## Rate maximum for multi-site reaction of an adsorbed chlorosilane

Dichlorosilane, $\mathrm{SiH_2Cl_2}$, adsorbs on Si(100) as a whole molecule and then decomposes. The molecule occupies one site, and its decomposition needs $n-1$ further free sites to receive the fragments. A higher partial pressure $P$ supplies more adsorbed molecules but leaves fewer free sites. For $n\ge 2$ this competition gives the growth rate a maximum.

The conventions are as follows.

- $\theta$ is the fraction of sites occupied by intact $\mathrm{SiH_2Cl_2}$, and $\theta_0$ is the fraction of free sites. $\theta_\mathrm{H}$ and $\theta_\mathrm{Cl}$ are the fractions blocked by H and Cl atoms.
- $R$ is the number of decomposition events per surface site and unit time. Each event delivers one Si atom to the crystal.
- $K$ is the adsorption equilibrium constant of the intact molecule, with the dimension of an inverse pressure. $k$ is the rate constant of decomposition, with the dimension of an inverse time.
- $B=(\theta_\mathrm{H}+\theta_\mathrm{Cl})/\theta_0$ is the blocking term. It is fixed by temperature and by the partial pressures of $\mathrm{H_2}$ and HCl, which are held constant while $P$ varies.

The result to be derived is

$$
R=\frac{kKP}{(1+B+KP)^n},\qquad KP^*=\frac{1+B}{n-1}\quad(n\ge 2),
$$

where $P^*$ is the pressure of maximum rate. For $n=1$ there is no maximum at finite pressure.

### First derivation: mass action and the derivative of the rate

**Adsorption of the molecule.** Molecules adsorb on free sites at the rate $k_\mathrm{a}P\theta_0$ per site and desorb at the rate $k_\mathrm{d}\theta$. Decomposition is taken to be so slow that these two rates balance:

$$
k_\mathrm{a}P\theta_0=k_\mathrm{d}\theta
\quad\Rightarrow\quad
\theta=KP\,\theta_0,\qquad K=\frac{k_\mathrm{a}}{k_\mathrm{d}} .
$$

**Blocking by H and Cl.** With $*$ for a free site, the adsorbed atoms are in equilibrium with the gas through

$$
\mathrm{H_2}+2*\rightleftharpoons 2\,\mathrm{H}*,\qquad
\mathrm{HCl}+2*\rightleftharpoons \mathrm{H}*+\mathrm{Cl}* .
$$

For randomly mixed adsorbates, mass action gives

$$
\theta_\mathrm{H}^2=K_\mathrm{H}P_{\mathrm{H_2}}\theta_0^2,\qquad
\theta_\mathrm{H}\theta_\mathrm{Cl}=K_\mathrm{HCl}P_\mathrm{HCl}\theta_0^2 .
$$

The first relation gives $\theta_\mathrm{H}=\sqrt{K_\mathrm{H}P_{\mathrm{H_2}}}\,\theta_0$. Division of the second by this expression gives $\theta_\mathrm{Cl}$. The sum of the two coverages is $B\theta_0$ with

$$
B=\sqrt{K_\mathrm{H}P_{\mathrm{H_2}}}+\frac{K_\mathrm{HCl}P_\mathrm{HCl}}{\sqrt{K_\mathrm{H}P_{\mathrm{H_2}}}} .
$$

The pressure $P$ of dichlorosilane does not appear in $B$.

**Site balance.** Every site is free, blocked or occupied by the molecule, so that

$$
1=\theta_0+B\theta_0+KP\theta_0
\quad\Rightarrow\quad
\theta_0=\frac{1}{1+B+KP},\qquad
\theta=\frac{KP}{1+B+KP}.
$$

**Rate law.** In a random mixture, the $n-1$ sites needed next to a given molecule are all free with probability $\theta_0^{\,n-1}$. Hence

$$
R=k\,\theta\,\theta_0^{\,n-1}=\frac{kKP}{(1+B+KP)^n}.
$$

**Maximum.** Write $x=KP$ and $a=1+B$. Then $R=kx(a+x)^{-n}$, and the product rule gives

$$
\frac{dR}{dx}=k\left[\frac{1}{(a+x)^n}-\frac{nx}{(a+x)^{n+1}}\right]
=k\,\frac{a-(n-1)x}{(a+x)^{n+1}} .
$$

The denominator is positive, so the numerator fixes the sign. For $n\ge2$ the derivative is positive below $x=a/(n-1)$, zero there and negative above. The rate therefore rises up to this point and falls beyond it, which makes the point the global maximum:

$$
KP^*=\frac{1+B}{n-1}.
$$

At this point $a+x=an/(n-1)$. Insertion into the rate law gives the height of the maximum,

$$
R^*=k\,\frac{a}{n-1}\left(\frac{n-1}{an}\right)^n
=k\,\frac{(n-1)^{n-1}}{n^n(1+B)^{n-1}} .
$$

For $n=1$ the numerator of the derivative is $a$, which is positive at every pressure. The rate rises monotonically toward the limit $k$ and reaches it at no finite pressure.

### Second derivation: grand canonical sites and an inequality

This route obtains the occupation probabilities from a partition function. It then finds the maximum in the space of coverages, without a derivative.

**Partition function.** Consider $N$ equivalent sites in contact with the gas. A site is empty or holds one H atom, one Cl atom or one intact molecule, labelled A. Adsorbates on different sites do not interact. The intact molecule is treated as a conserved species, because its decomposition is slow compared with its exchange with the gas. With activities $\lambda_i=e^{\mu_i/k_\mathrm{B}T}$ and single-site partition functions $q_i$, the grand partition function is

$$
\Xi=\xi^N,\qquad
\xi=1+\lambda_\mathrm{H}q_\mathrm{H}+\lambda_\mathrm{Cl}q_\mathrm{Cl}+\lambda_\mathrm{A}q_\mathrm{A}.
$$

**Activities.** Let $\Lambda$ be the thermal wavelength of the molecule and $q_\mathrm{int}$ its internal partition function in the gas, with the same energy zero as $q_\mathrm{A}$. For an ideal gas,

$$
\lambda_\mathrm{A}=\frac{P\Lambda^3}{k_\mathrm{B}T\,q_\mathrm{int}}
\quad\Rightarrow\quad
\lambda_\mathrm{A}q_\mathrm{A}=KP,\qquad
K=\frac{q_\mathrm{A}\Lambda^3}{k_\mathrm{B}T\,q_\mathrm{int}} .
$$

Exchange of atoms with $\mathrm{H_2}$ and HCl requires $2\mu_\mathrm{H}=\mu_{\mathrm{H_2}}$ and $\mu_\mathrm{H}+\mu_\mathrm{Cl}=\mu_\mathrm{HCl}$. Therefore

$$
\lambda_\mathrm{H}=\lambda_{\mathrm{H_2}}^{1/2},\qquad
\lambda_\mathrm{Cl}=\lambda_\mathrm{HCl}\,\lambda_{\mathrm{H_2}}^{-1/2}.
$$

The blocking term is $B=\lambda_\mathrm{H}q_\mathrm{H}+\lambda_\mathrm{Cl}q_\mathrm{Cl}$. Its two parts vary as $P_{\mathrm{H_2}}^{1/2}$ and $P_\mathrm{HCl}P_{\mathrm{H_2}}^{-1/2}$, and both are independent of $P$.

**Joint probability.** Since $\Xi$ is a product over sites, the occupations of different sites are statistically independent. A site holds the molecule with probability $\theta=KP/\xi$ and is empty with probability $\theta_0=1/\xi$, where $\xi=1+B+KP$. One chosen site holds the molecule and $n-1$ chosen neighbours are empty with probability $\theta\,\theta_0^{\,n-1}$.

Let a molecule have $M$ distinct sets of $n-1$ neighbours that can receive its fragments, and let $k_1$ be the decomposition rate through one such set when it is empty. The mean number of events per site and time is the sum over the sets:

$$
R=Mk_1\,\theta\,\theta_0^{\,n-1}=k\,\theta\,\theta_0^{\,n-1},\qquad k=Mk_1 .
$$

With the probabilities inserted, this is $kKP/(1+B+KP)^n$.

**Maximum from the inequality of means.** Normalization of the site probabilities reads

$$
\theta+(1+B)\theta_0=1 .
$$

For $n\ge2$, split the second term into $n-1$ equal parts. The $n$ non-negative numbers

$$
\theta,\quad
\underbrace{\frac{(1+B)\theta_0}{n-1},\;\dots,\;\frac{(1+B)\theta_0}{n-1}}_{n-1\ \text{terms}}
$$

have the sum 1 and hence the arithmetic mean $1/n$. Their geometric mean cannot exceed their arithmetic mean, so that

$$
\theta\left[\frac{(1+B)\theta_0}{n-1}\right]^{n-1}\le\frac{1}{n^n}
\quad\Rightarrow\quad
R\le k\,\frac{(n-1)^{n-1}}{n^n(1+B)^{n-1}} .
$$

Equality holds if and only if all $n$ numbers are equal. This fixes the coverages at the maximum:

$$
\theta^*=\frac1n,\qquad
\theta_0^*=\frac{n-1}{n(1+B)} .
$$

The ratio $\theta/\theta_0$ equals $KP$, and it takes every positive value once as $P$ runs through the positive pressures. The bound is therefore attained at one pressure, given by

$$
KP^*=\frac{\theta^*}{\theta_0^*}=\frac{1+B}{n-1}.
$$

For $n=1$ the rate is $R=k\theta=k[1-(1+B)\theta_0]$. Since $\theta_0>0$ at every finite pressure, $R$ stays below $k$. It approaches $k$ as $\theta_0\to0$, so the upper bound is not attained and there is no maximum.

### What each route assumes

Both routes assume equivalent sites, one site per adsorbate, an irreversible decomposition and a constant $k$. Both also assume that intact molecules, H and Cl are the adsorbates that occupy sites. Fragments are taken to pass into the crystal, into the adsorbed H and Cl, or into the gas without a coverage of their own.

The first route takes random mixing as a premise, both in the mass-action laws and in the factor $\theta_0^{\,n-1}$. It takes the balance of adsorption and desorption from rate equations. Its search for the maximum treats $n$ as a parameter in a derivative and holds for any real $n>1$.

The second route derives random mixing from two other premises: the adsorbates do not interact, and the layer has its equilibrium distribution. It also uses the ideal-gas law for the activities. Its inequality is applied with $n$ an integer, as a count of sites requires.

**The premise of slow decomposition.** For $n=2$ its effect on the result can be found. Keep the equilibria of H and Cl and take random mixing as a separate premise, but include decomposition in the balance of the molecule:

$$
k_\mathrm{a}P\theta_0=k_\mathrm{d}\theta+k\theta\theta_0 .
$$

With $\delta=k/k_\mathrm{d}$ and $\theta=1-(1+B)\theta_0$, this becomes

$$
KP=\left[\frac{1}{\theta_0}-(1+B)\right](1+\delta\theta_0)
=\frac1{\theta_0}-(1+B)+\delta-(1+B)\delta\,\theta_0 .
$$

The right side falls steadily from infinity to zero as $\theta_0$ goes from 0 to $1/(1+B)$, so each pressure has one value of $\theta_0$. The rate $k\theta\theta_0$ and the site balance are unchanged as functions of the coverages. The maximum therefore keeps its height and its coverages $\theta^*=1/2$ and $\theta_0^*=1/[2(1+B)]$. Its pressure becomes

$$
KP^*=1+B+\frac{\delta}{2}.
$$

The condition for the equilibrium formula at $n=2$ is thus $\delta\ll2(1+B)$.

**The premise of constant blocking.** Decomposition can release HCl, and the HCl pressure at the surface may then rise with $P$. Let the blocking term be $B=B_0+\beta P$ with constant $\beta\ge0$. The denominator of the rate law becomes $[1+B_0+(K+\beta)P]^n$, while the numerator stays $kKP$. The first derivation applies with $x=(K+\beta)P$ and $a=1+B_0$, and gives

$$
P^*=\frac{1+B_0}{(n-1)(K+\beta)} .
$$

Blocking that grows linearly with $P$ moves the maximum to lower pressure. For $n=1$ the maximum is still absent.

### Reaction order and shape of the maximum

The logarithmic derivative of the rate law is the apparent reaction order in dichlorosilane:

$$
\frac{d\ln R}{d\ln P}=1-\frac{nKP}{1+B+KP}=1-n\theta .
$$

It tends to 1 at low pressure and to $1-n$ at high pressure. For $n\ge2$ it passes through zero at $\theta=1/n$, for every value of $B$ that does not depend on $P$.

For $n=2$ let $u=P/P^*$. Since $KP=(1+B)u$, division of the rate by its maximum gives

$$
\frac{R}{R^*}=\frac{4u}{(1+u)^2},\qquad R^*=\frac{k}{4(1+B)} .
$$

The replacement $u\to1/u$ leaves this ratio unchanged, so the curve is symmetric on a logarithmic pressure axis. Half the maximum rate requires $u^2-6u+1=0$, with the roots $u=3\pm2\sqrt2$. Their product is 1, and $P^*$ is the geometric mean of the two half-rate pressures.

### A model of dichlorosilane on Si(100) with two sites

The temperature is 1023.15 K, and $n=2$. The kinetic parameters are assumed, so the numbers below belong to the model surface.

Each molecule that strikes a free site is assumed to adsorb. The assumed site density is $N_\mathrm{s}=$ 7 × 10¹⁴ cm⁻², and the molecular mass is $m=$ 101 amu. The impingement rate of an ideal gas per unit area, divided by $N_\mathrm{s}$ and by the pressure, gives the adsorption constant $k_\mathrm{a}$. Desorption has an assumed frequency factor $\nu=$ 10¹³ s⁻¹ and an assumed energy $E_\mathrm{d}=$ 1.6 eV:

$$
k_\mathrm{a}=\frac{1}{N_\mathrm{s}\sqrt{2\pi mk_\mathrm{B}T}},\qquad
k_\mathrm{d}=\nu e^{-E_\mathrm{d}/k_\mathrm{B}T}.
$$

The values are $k_\mathrm{a}=$ 1170 Pa⁻¹ s⁻¹ and $k_\mathrm{d}=$ 1.31 × 10⁵ s⁻¹, and their ratio is $K=$ 0.00891 Pa⁻¹.

The gas contains $\mathrm{H_2}$ at 10⁴ Pa and HCl at 20 Pa. With the assumed constants $K_\mathrm{H}=$ 10⁻⁵ Pa⁻¹ and $K_\mathrm{HCl}=$ 0.01 Pa⁻¹, hydrogen contributes 0.316 to the blocking term and chlorine 0.632. The sum is $B=$ 0.949.

The maximum lies at

$$
P^*=\frac{1+B}{K},
$$

which is 219 Pa. For an assumed decomposition constant $k=$ 20 s⁻¹, the maximum rate is $R^*=$ 2.57 events per site and second. The rate is half as large at 37.5 Pa and at 1280 Pa.

| $P/P^*$ | $P$ (Pa) | $\theta$ | $\theta_0$ | $R$ (s⁻¹) | order |
|---|---|---|---|---|---|
| 1/4 | 54.7 | 1/5 | 0.411 | 1.64 | 3/5 |
| 1/2 | 109 | 1/3 | 0.342 | 2.28 | 1/3 |
| 1 | 219 | 1/2 | 0.257 | 2.57 | 0 |
| 2 | 438 | 2/3 | 0.171 | 2.28 | −1/3 |
| 4 | 875 | 4/5 | 0.103 | 1.64 | −3/5 |

The premise of slow decomposition can be checked within the model. The ratio $\delta=k/k_\mathrm{d}$ is 1.52 × 10⁻⁴, and the relative shift of the pressure of maximum rate is $\delta/[2(1+B)]=$ 3.90 × 10⁻⁵.

**Added HCl.** Let the HCl pressure be doubled at constant $\mathrm{H_2}$ pressure. The chlorine part of $B$ doubles, and $B$ becomes 1.58. The maximum moves to 290 Pa, and its height falls to 1.94 s⁻¹. The product of position and height,

$$
P^*R^*=\frac{1+B}{K}\,\frac{k}{4(1+B)}=\frac{k}{4K},
$$

does not contain $B$. For $n=2$, an increase of blocking at fixed temperature therefore raises $P^*$ by the same factor by which it lowers $R^*$.

The rate $R$ of the two-site model is plotted against the dichlorosilane pressure $P$ for HCl pressures of 20, 40 and 80 Pa, with the temperature held at 1023.15 K, the $\mathrm{H_2}$ pressure at 10⁴ Pa and $k$ at 20 s⁻¹. With more HCl the maximum becomes lower and moves to higher $P$. The curves draw together at high pressure, where the intact molecules themselves occupy most of the sites.

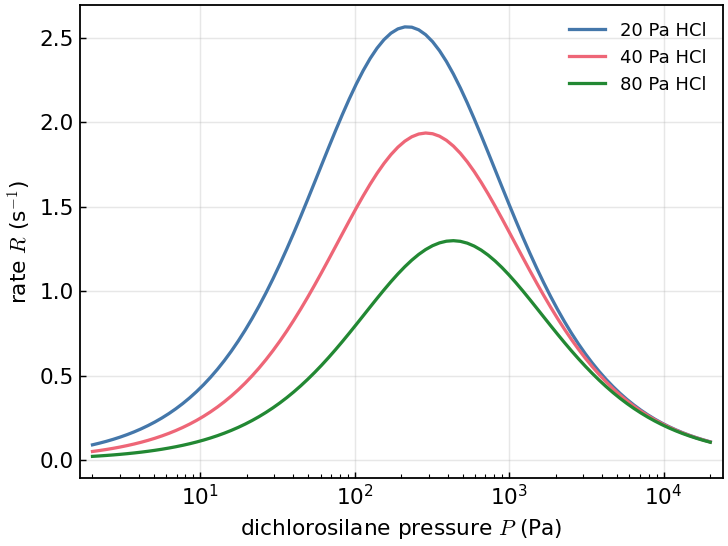

